\section*{Comments on the Turnbull--Fisher rate and the temperature of fastest nucleation}

The steady rate $I$ at which crystals nucleate in a pure undercooled liquid, counted per unit volume and time, has the form
\begin{equation}
I = N\,\frac{kT}{h}\,\exp\!\left[-\frac{Q+W^*}{kT}\right]
\label{short}
\end{equation}
up to a factor that Comment 4 supplies. Its maximum lies above one third of the melting temperature $T_m$.

\textbf{Conventions.} $k$ is Boltzmann's constant and $h$ is Planck's. $N$ is the number of atoms per unit volume, taken as equal in liquid and crystal, and $\lambda=N^{-1/3}$. $\gamma$ is the free energy of the interface per unit area, isotropic and constant. $\Delta g>0$ is the free energy of the liquid minus that of the crystal, per unit volume. $W$ is the work of forming a cluster, and $W^*$ is its maximum over cluster size. $Q$ is the activation free energy of one atomic jump across the interface at zero driving force, taken as constant. Clusters are spheres that gain and lose single atoms.

\subsection*{Comment 1, on the factor $kT/h$}

\textbf{Problem.} An atom of mass $m_a$ passes from the liquid to the crystal over a saddle. Its motion along the crossing coordinate $x$ is classical and free at the saddle, the saddle is in thermal equilibrium with the liquid side and rarely occupied, and every forward crossing ends in the crystal. Find the jump frequency $\nu$, and explain why the mass is absent from the factor in front of $e^{-Q/kT}$.

\textbf{Solution.} Let $Q$ be the free energy of the atom at the saddle, with the crossing coordinate left out, minus its free energy in the liquid. The probability of finding the atom at the saddle within $dx\,dp$ is then $e^{-Q/kT}e^{-p^2/2m_akT}\,dx\,dp/h$. Atoms of momentum $p$ cross with velocity $p/m_a$, so
\begin{equation}
\nu = e^{-Q/kT}\int_0^\infty \frac{p}{m_a}\,e^{-p^2/2m_akT}\,\frac{dp}{h}
=\frac{kT}{h}\,e^{-Q/kT}.
\label{nu}
\end{equation}
The thermal velocity scales as $m_a^{-1/2}$ and the number of occupied momentum states as $m_a^{1/2}$, so the mass cancels in this factor. The factor $kT/h$ contains no force constant either, and is therefore not the vibration frequency of the atom.

\subsection*{Comment 2, on writing $D/\lambda^2$ instead}

\textbf{Problem.} Suppose that a jump across the interface has the same frequency as a jump of length $\lambda$ in one given direction inside the liquid. Express $\nu$ through the diffusion coefficient $D$ and through the viscosity $\eta$. Where does the 6 of the relation $D=\Gamma\lambda^2/6$ go?

\textbf{Solution.} Let $P_j$ be the occupation of layer $j$, with jumps at frequency $\nu$ each way:
\begin{equation}
\frac{dP_j}{dt'}=\nu\,(P_{j+1}+P_{j-1}-2P_j),
\end{equation}
where $t'$ is time. A wave $P_j\propto e^{i\kappa\lambda j}$ decays at the rate $2\nu(1-\cos\kappa\lambda)$, which tends to $\nu\lambda^2\kappa^2$ for small $\kappa$. The diffusion equation gives $D\kappa^2$. Hence
\begin{equation}
\nu=\frac{D}{\lambda^2}.
\label{D}
\end{equation}
For jumps along the six directions of a simple cubic grid the total frequency is $\Gamma=6\nu$. The 6 counts directions, and one of them leads into the crystal.

The Stokes--Einstein relation for a sphere of diameter $\lambda$ without slip, $D=kT/(3\pi\eta\lambda)$, turns this into
\begin{equation}
\nu=\frac{kT}{3\pi\eta\lambda^3}.
\label{eta}
\end{equation}
Equations (\ref{nu}) and (\ref{eta}) agree if $\eta=h\,e^{Q/kT}/(3\pi\lambda^3)$. The factor $T$ has dropped out of this condition, so a viscosity with a constant prefactor and a constant activation energy $Q$ gives both forms the same dependence on temperature.

\subsection*{Comment 3, on the missing half of the driving force}

\textbf{Problem.} A cluster of $n$ atoms costs the work $W_n$ and offers $s_n$ sites for the step between $n$ and $n+1$. With the saddle midway, half of the work difference changes the barrier in each direction:
\begin{equation}
f_n=s_n\nu\,e^{-(W_{n+1}-W_n)/2kT},\qquad
b_{n+1}=s_n\nu\,e^{+(W_{n+1}-W_n)/2kT},
\end{equation}
for gain and loss. Find the steady rate, and show what becomes of the halves.

\textbf{Solution.} Let $c_n$ be the number of clusters of size $n$ per unit volume, and $N_n=N e^{-W_n/kT}$ its equilibrium value. The product
\begin{equation}
f_nN_n=b_{n+1}N_{n+1}=s_n\nu N\,e^{-(W_n+W_{n+1})/2kT}
\end{equation}
expresses detailed balance. In the steady state the same net flow passes every size:
\begin{equation}
I=f_nc_n-b_{n+1}c_{n+1}
=f_nN_n\left(\frac{c_n}{N_n}-\frac{c_{n+1}}{N_{n+1}}\right).
\end{equation}
Divide by $f_nN_n$ and add from $n=1$ to $M-1$. The right side telescopes. With $c_1=N_1$ at the small end and $c_M=0$ at a size $M$ beyond the maximum of $W_n$, it equals 1, and
\begin{equation}
\frac1I=\frac{1}{\nu N}\sum_{n=1}^{M-1}\frac{e^{(W_n+W_{n+1})/2kT}}{s_n}.
\label{sum}
\end{equation}
Each half difference has merged with $W_n$ into the mean work of two neighbouring sizes. No separate driving-force term is left to be added to $Q$.

\subsection*{Comment 4, on the factor in front}

\textbf{Problem.} Evaluate (\ref{sum}) for spheres with
\begin{equation}
W(r)=4\pi r^2\gamma-\frac{4\pi}{3}r^3\Delta g,
\end{equation}
one site per area $\lambda^2$, and $n=4\pi r^3/3\lambda^3$. Take the sum as an integral and expand $W$ to second order about its maximum.

\textbf{Solution.} From $W'(r)=0$ follow
\begin{equation}
r^*=\frac{2\gamma}{\Delta g},\qquad
W^*=\frac{16\pi\gamma^3}{3\,\Delta g^2},\qquad
W''(r^*)=-8\pi\gamma .
\label{wstar}
\end{equation}
The number of sites is $s=4\pi r^2/\lambda^2$, and $dn=4\pi r^2\,dr/\lambda^3$. Their quotient is $dn/s=dr/\lambda$: the area of the cluster cancels. The mean of two neighbouring works becomes $W$ at the size between them. With the limits of the Gaussian extended to infinity,
\begin{equation}
\frac1I=\frac{e^{W^*/kT}}{\nu N\lambda}\int_{-\infty}^{\infty}
e^{-4\pi\gamma y^2/kT}\,dy
=\frac{e^{W^*/kT}}{\nu N\lambda}\sqrt{\frac{kT}{4\gamma}} .
\end{equation}
With (\ref{nu}) the rate is
\begin{equation}
I=2\lambda\sqrt{\frac{\gamma}{kT}}\;N\,\frac{kT}{h}\,
\exp\!\left[-\frac{Q+W^*}{kT}\right].
\label{full}
\end{equation}
Equation (\ref{short}) results when the factor $2\lambda\sqrt{\gamma/kT}$ is set to one. This factor does not contain the size of the critical cluster, but it changes the power of $T$ in front of the exponential from 1 to $1/2$.

\subsection*{Comment 5, on the origin of the one third}

\textbf{Problem.} Let the enthalpy difference $L$ and the entropy difference between liquid and crystal, both per unit volume, be constant. Find $W^*$ as a function of $t=T/T_m$. At which $t$ is $W^*/kT$ smallest?

\textbf{Solution.} The difference $\Delta g$ vanishes at $T_m$, so the entropy difference is $L/T_m$ and
\begin{equation}
\Delta g=L(1-t),\qquad W^*=\frac{W_0}{(1-t)^2},\qquad
W_0=\frac{16\pi\gamma^3}{3L^2}.
\end{equation}
With $b=W_0/kT_m$,
\begin{equation}
\frac{W^*}{kT}=\frac{b}{t(1-t)^2}.
\end{equation}
The derivative of $t(1-t)^2$ is $(1-t)(1-3t)$, so the denominator peaks at $t=1/3$ and $W^*/kT$ has its least value $27b/4$ there. The work $W^*$ itself keeps falling on cooling below this point, but $kT$ falls faster in proportion.

\subsection*{Comment 6, on the condition for the maximum}

\textbf{Problem.} Let $I\propto T^m\exp[-(Q+W^*)/kT]$ with constants $Q\ge0$ and $m\ge0$, not both zero. Show that $I$ has one maximum between $0$ and $T_m$, that it lies above $T_m/3$, and find its condition.

\textbf{Solution.} With $q=Q/kT_m$,
\begin{equation}
\ln I=\mathrm{const}+m\ln t-\frac1t\left[q+\frac{b}{(1-t)^2}\right].
\end{equation}
Differentiate and multiply by the positive quantity $t^2(1-t)^3$:
\begin{equation}
t^2(1-t)^3\,\frac{d\ln I}{dt}=(q+mt)(1-t)^3-b(3t-1).
\label{slope}
\end{equation}
For $0<t\le1/3$ the first term is positive and the second does not reduce it, so $I$ rises with temperature. For $t>1/3$ the first term has the derivative $(1-t)^2[m(1-4t)-3q]$, which is negative, and $-b(3t-1)$ also falls. The right side therefore decreases steadily from a positive value at $t=1/3$ to $-2b$ at $t=1$. It has one zero, and this is the maximum of $I$. Division by $b(1-t)$ and use of $W^*=W_0/(1-t)^2$ give
\begin{equation}
\frac{Q+m\,kT}{W^*}=\frac{3t-1}{1-t}.
\label{max}
\end{equation}
The choice of $m$ follows the prefactor:
\begin{itemize}
\item $m=0$ for a constant prefactor, which gives $Q/W^*=(3t-1)/(1-t)$;
\item $m=1$ for the short form (\ref{short});
\item $m=1/2$ for the rate (\ref{full}).
\end{itemize}
At fixed $t$ the right side of (\ref{slope}) grows with $m$, so a larger $m$ moves the maximum to a higher temperature.

\subsection*{Comment 7, on a viscosity without a constant $Q$}

\textbf{Problem.} Use (\ref{eta}) with a smooth function $\eta(T)$ and keep the factor $2\lambda\sqrt{\gamma/kT}$. What replaces $Q$ in (\ref{max})?

\textbf{Solution.} Define the local activation energy
\begin{equation}
E(T)=k\,\frac{d\ln\eta}{d(1/T)}=-kT^2\,\frac{d\ln\eta}{dT}.
\end{equation}
The rate is proportional to $T^{1/2}\eta^{-1}e^{-W^*/kT}$. In $d\ln I/dT$ the viscosity contributes $E/kT^2$, exactly where a constant $Q$ contributed $Q/kT^2$. A stationary point therefore obeys
\begin{equation}
\frac{E+\frac12kT}{W^*}=\frac{3t-1}{1-t}.
\end{equation}
If the viscosity falls with rising temperature, $E$ is positive and every stationary point lies above $T_m/3$. The proof in Comment 6 that there is a single maximum used a constant $Q$ and does not carry over by itself.

\subsection*{Comment 8, on undercooled liquid copper in a wiring line}

\textbf{Problem.} A copper wiring line with a square cross-section of side 100 nm and a length of 10 $\mu$m is molten and is held at a temperature below $T_m$. Represent the liquid by a model metal with the assumed parameters $T_m=$ 1350 K, $L=$ 1.8 kJ/cm$^3$, $\gamma=$ 0.2 J/m$^2$, $N=$ 80 nm$^{-3}$ and $Q=$ 0.6 eV. The steady state of Comment 3 has been reached, the volume of liquid is still that of the whole line, and nuclei form in its interior alone. Find the temperature of fastest nucleation and the mean interval between successive nuclei there. Compare with 1000 K and 400 K.

\textbf{Solution.} The two pure numbers that fix the maximum are $b=$ 2.22 and $q=$ 5.16. The zero of (\ref{slope}) with $m=1/2$ is $t=$ 0.460, or
\begin{equation}
T_{\max}=\mbox{622 K},
\end{equation}
above the bound $T_m/3=$ 450 K. With $m=0$ the same parameters give 617 K, and with $m=1$ they give 626 K.

At $T_{\max}$ the work is $W^*=$ 0.887 eV. Both sides of (\ref{max}) equal 0.707. This is less than one, as it must be for $t<1/2$, so in this model the nucleation work exceeds $Q+\frac12kT$ at the maximum.

The critical radius is 0.412 nm, which corresponds to 23.4 atoms. The factor $2\lambda\sqrt{\gamma/kT}$ is 2.24, and (\ref{full}) gives a rate of 2040 nm$^{-3}$\,s$^{-1}$. As a check on the integral in Comment 4, the sum (\ref{sum}) was also evaluated term by term at $T_{\max}$, with $M=201$ and $s_n$ taken at the size $n+\frac12$. The rate (\ref{full}) divided by the rate from the sum is 1.006.

For independent nucleation events at a constant rate in a volume $V$ the mean interval between successive nuclei is $1/(IV)$. It does not include the time in which the steady state is set up after cooling:

\begin{center}
\begin{tabular}{llll}
$T$ & $Q/kT$ & $W^*/kT$ & mean interval \\
\hline
400 K & 17.4 & 15.1 & 723 ps \\
622 K & 11.2 & 16.6 & 4.90 ps \\
1000 K & 6.96 & 44.6 & 0.0824 s
\end{tabular}
\end{center}

In the hottest row $W^*/kT$ is the larger of the two terms, and in the coldest row $Q/kT$ is. The interval is shortest at $T_{\max}$, where a small change of temperature alters the two terms and the prefactor by amounts that cancel. These temperatures and times belong to the model metal with its assumed parameters.

With rising temperature $Q/kT$ falls steadily, while $W^*/kT$ passes its minimum at $T_m/3$ and then climbs, so their sum is lowest above $T_m/3$, at 617 K. The prefactor, which is not part of the plotted sum, shifts the maximum of the rate slightly upward from there to $T_{\max}$. The curves are drawn for the model metal with $Q=$ 0.6 eV, $\gamma=$ 0.2 J/m$^2$, $L=$ 1.8 kJ/cm$^3$ and $T_m=$ 1350 K held fixed.

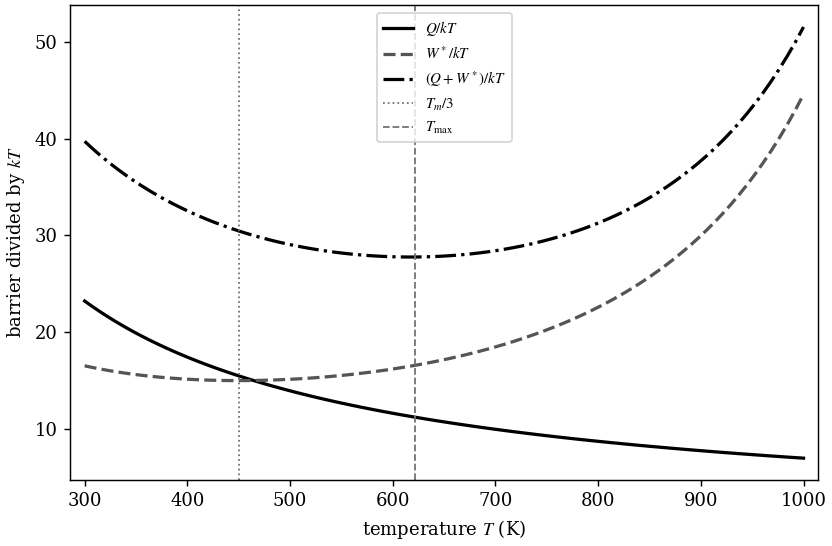

